# Optimum line pressure for delivered fluorine-atom density

An F$_2$/Ar remote source feeds a chamber through a cylindrical adapter of radius $a$, length $L$ and volume $V=\pi a^2L$. Raising the pressure $p$ packs more atoms into each unit volume, but it also keeps them longer in the adapter. I want the pressure at which the atom density at the adapter exit is largest, and the fraction of atoms that survives there.

## Premises and conventions

1. Adapter and chamber share one pressure $p$ and one temperature $T$. The gas is ideal, with total number density $M=p/(k_BT)$.
2. The feed molar flow $\dot N$ is fixed. A fraction $f$ of the feed is F$_2$, and the source dissociates a fraction $\beta$ of it, independent of $p$.
3. The atoms are dilute, $f\beta\ll1$. Dissociation raises the total flow from $\dot N$ to $\dot N(1+f\beta)$, and recombination moves it back towards $\dot N$. To leading order in $f\beta$, I take the total flow as $\dot N$ throughout and the atom mole fraction at the source exit as $x_0=2f\beta$.
4. The gas moves as a plug, mixed over the cross section and without axial mixing.
5. An atom striking the wall is lost with probability $\gamma\ll1$, independent of $p$. Wall loss is reaction-limited, so the atom density at the wall equals that on the axis.
6. In the volume, F + F + M → F$_2$ + M occurs at the rate $k_3n^2M$ per unit volume, where $n$ is the atom density. Each event removes two atoms. One constant $k_3$ serves for all third bodies, and F$_2$ does not dissociate again in the adapter.

The survival is $S=x(L)/x_0$, with $x=n/M$. The delivered density is the density at the adapter exit:

$$n_{\rm out}=\frac{x_0\,p}{k_BT}\,S(p).$$

## Residence time and atom balance

The volume flow is $\dot NRT/p$, where $R$ is the gas constant, so the residence time is

$$\tau=\frac{pV}{\dot NRT}.$$

It is proportional to $p$.

For a Maxwellian gas, the flux of atoms onto the wall is $n\bar v/4$, with $\bar v=\sqrt{8k_BT/(\pi m)}$ and $m$ the atomic mass. A cylinder has side area $2/a$ per unit volume. The first-order wall-loss rate is therefore

$$k_w=\frac{\gamma\bar v}{4}\,\frac{2}{a}=\frac{\gamma\bar v}{2a},$$

which does not depend on $p$.

I follow a plug of gas for a time $t$ after it leaves the source. Since $M$ is constant along the adapter, dividing the atom balance by $M$ gives

$$\frac{dx}{dt}=-k_wx-2k_3M^2x^2 .$$

## The condition for a peak

At fixed $T$ and $x_0$, $n_{\rm out}\propto pS(p)$. Hence

$$\frac{d\ln n_{\rm out}}{d\ln p}=1+\frac{d\ln S}{d\ln p},$$

and a stationary point requires $d\ln S/d\ln p=-1$. What remains is to find how $S$ depends on $p$ in each limit.

## Pure wall loss

With $k_3=0$, integration from $0$ to $\tau$ gives

$$S=e^{-k_w\tau}=e^{-p/p_w},\qquad p_w=\frac{\dot NRT}{k_wV}=\frac{2\dot NRT}{\pi aL\gamma\bar v}.$$

The logarithmic slope of the delivered density is then

$$\frac{d\ln n_{\rm out}}{d\ln p}=1-\frac{p}{p_w}.$$

It is positive below $p_w$ and negative above it, so the stationary point is the global maximum:

$$p^*=p_w,\qquad S^*=\frac1e,\qquad n^*_{\rm out}=\frac{x_0p_w}{e\,k_BT}.$$

## Pure three-body loss

With $k_w=0$, I separate variables:

$$\int_{x(L)}^{x_0}\frac{dx}{x^2}=2k_3M^2\tau
\quad\Rightarrow\quad
\frac1S-1=2k_3x_0M^2\tau .$$

Two powers of $p$ come from $M^2$ and a third from $\tau$. Inserting both gives

$$S=\frac{1}{1+(p/p_v)^3},\qquad
p_v=\left[\frac{\dot NRT\,(k_BT)^2}{2k_3x_0V}\right]^{1/3}.$$

With $y=(p/p_v)^3$, the slope is

$$\frac{d\ln n_{\rm out}}{d\ln p}=1-\frac{3y}{1+y}=\frac{1-2y}{1+y}.$$

It changes from positive to negative at $y=1/2$, which again marks the global maximum:

$$p^*=2^{-1/3}p_v,\qquad S^*=\frac23,\qquad n^*_{\rm out}=\frac{2}{3}\,\frac{x_0\,2^{-1/3}p_v}{k_BT}.$$

The survival at the peak contains neither the geometry nor the rate constants. These set the pressure at which the peak lies. At fixed $T$, $x_0$ and geometry, doubling $\dot N$ doubles the optimum pressure for wall loss, but multiplies that for three-body loss by $2^{1/3}$.

## What "short and wide" has to mean

The equal-pressure premise calls for a short, wide adapter. The transport premises set a limit on that shape. Let $D$ be the diffusion coefficient of F atoms in the gas and $u=L/\tau$ the flow speed. I compare two ratios.

- **Axial mixing.** The diffusion time $L^2/D$ divided by $\tau$ is $\mathrm{Pe}=L^2/(D\tau)=uL/D$. Plug flow needs $\mathrm{Pe}\gg1$.
- **Wall depletion.** At the wall, $D\,|\partial n/\partial r|=\gamma\bar vn/4$. This gradient extended over one radius gives the relative density drop $B=\gamma\bar va/(4D)=k_wa^2/(2D)$. Reaction-limited loss needs $B\ll1$.

At the wall-loss optimum $k_w\tau=1$, and therefore

$$\frac{B}{\mathrm{Pe}}=\frac{a^2}{2L^2}.$$

Both conditions can hold there together only if $a^2\ll L^2$. The adapter must be short and wide enough for a small pressure drop, yet many radii long.

## Numerical illustration: a model adapter

The adapter has radius 2.5 cm and length 25 cm. The feed is 4 × 10⁻⁴ mol/s at 400 K, with an F$_2$ fraction $f$ = 0.02, the rest being argon. The atomic mass of fluorine is taken as 19.0 amu. I assume these model parameters:

- dissociated fraction $\beta$ = 0.5, so that $x_0$ = 0.0200;
- wall-loss probability $\gamma$ = 10⁻³;
- $k_3$ = 10⁻³³ cm$^6$ s$^{-1}$;
- $D$ = 400 cm$^2$/s at 1 Torr, scaling as $1/p$ at fixed $T$;
- gas viscosity $\mu$ = 3 × 10⁻⁵ Pa s.

The results belong to this model. The mean atomic speed is 668 m/s and the wall-loss rate is $k_w$ = 13.4 s$^{-1}$. I evaluate each loss channel with the other switched off:

| Quantity at the peak | Wall loss only | Three-body loss only |
|---|---:|---:|
| Pressure (Torr) | 1.52 | 7.58 |
| Residence time (s) | 0.0749 | 0.373 |
| Survival | 0.368 | 0.667 |
| Delivered atom density (cm$^{-3}$) | 2.70 × 10¹⁴ | 2.44 × 10¹⁵ |

**Which column applies.** With both channels on, $x\le x_0$ limits the extra three-body contribution to $-\ln S$ to at most $(p/p_v)^3$. At the wall-loss optimum this bound is 0.00405, so three-body loss lowers the survival there by less than one percent. At the three-body optimum, the assumed wall alone would leave a survival of 0.00687. The second column therefore describes an adapter with $\gamma=0$, while the first describes the assumed wall.

The pressure $p$ is varied with the feed flow held at 4 × 10⁻⁴ mol/s, the temperature at 400 K, and the adapter's dimensions and $x_0$ unchanged; the delivered density for each loss channel alone is plotted relative to its own maximum. The wall-loss curve peaks at the lower pressure, and at the three-body optimum it has fallen to 0.093 of its maximum.

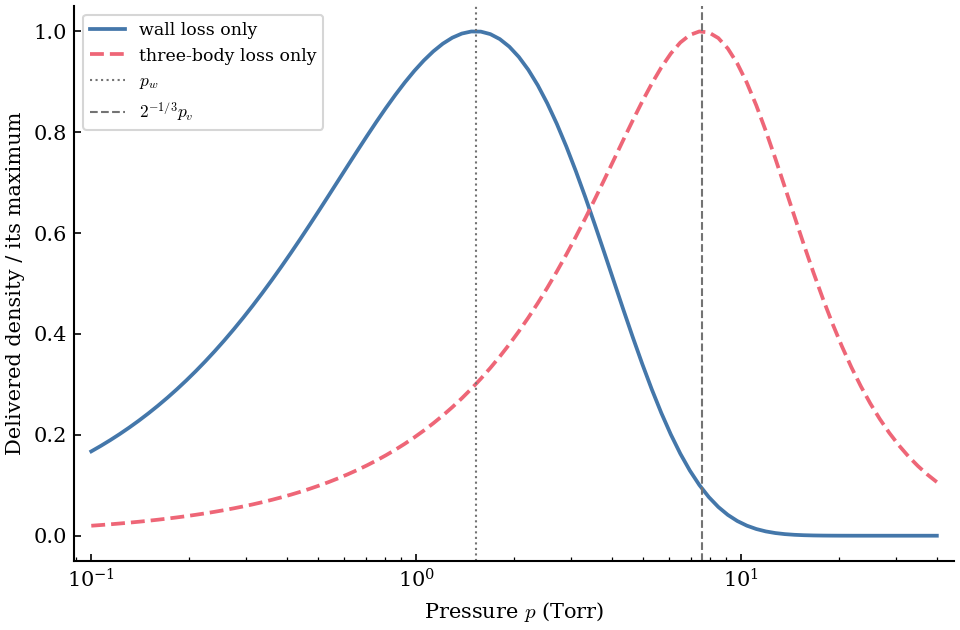

**Premises at the wall-loss optimum.** The transport ratios are $\mathrm{Pe}$ = 31.8 and $B$ = 0.159. For developed laminar flow, Poiseuille's law gives $\Delta p/p=8\mu Lu/(a^2p)$ = 0.00158, below one percent. The dilution parameter is $f\beta$ = 0.0100.

For the assumed wall, the model thus places the optimum at 1.52 Torr, where a fraction $1/e$ of the atoms leaving the source reaches the chamber.